**Examiner:** Two planar methyl radicals face each other at distance $R$, coupled to a triplet. The purple points are restricted open-shell Hartree–Fock results in the 6-31G basis: the spin–spin splitting $D$ against its point-dipole value $D_{pd}$. What causes the deviation in panel (a)?

**Student:** At 10 bohr the green curve, for spherical densities with the same $\langle r^2\rangle$, has already left the frame. The purple point is still near 0.2. So size alone isn't enough; shape matters. Its leading measure is $Q=\langle(3z^2-r^2)/2\rangle$ for each unpaired electron, with $z$ along the joining line.

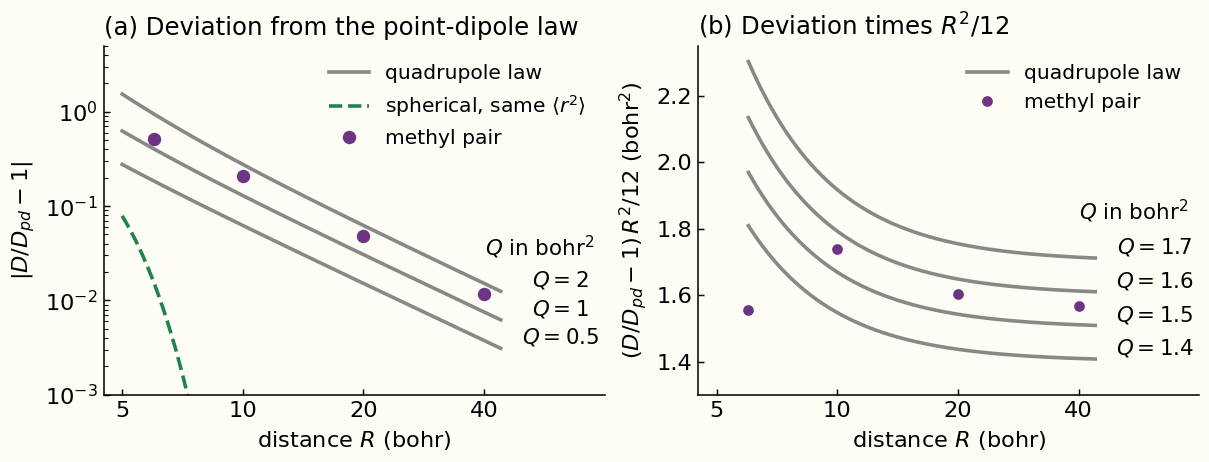

**Examiner:** The grey curves follow $D/D_{pd}=1+12Q/R^2+90Q^2/R^4$. Find $Q$ from panel (b).

**Student:** Multiplying by $R^2/12$ removes the distance dependence, so the height is $Q$. At 10 bohr I read 1.74 bohr².

**Examiner:** Read the next point to the right the same way.

**Student:** 1.60. But the law needs one $Q$ for all distances. The height is really $Q+7.5\,Q^2/R^2$, so I must follow the grey curves, not a horizontal line. From 10 bohr outward, the points stay in the same gap, slightly above its middle. Interpolating between the labels of its two curves gives $Q$.

**Examiner:** Would you include the leftmost point?

**Student:** No. It lies below even the lowest curve, so it would drag $Q$ down. Overlap is the likely reason, but the orbitals may also change as the radicals approach. The plot can't separate the two.

**Examiner:** Now turn your $Q$ into an orbital size.

**Student:** In this basis the isolated radical's open orbital is a pure $p$ orbital along the axis, so $Q=\tfrac25\langle r^2\rangle$. Multiplying my value by $5/2$ gives about 3.9 bohr², a root-mean-square radius of about 2.0 bohr.

**Examiner:** And that number belongs to 6-31G: larger basis sets raise $Q$, to 1.72 bohr² in aug-cc-pVDZ.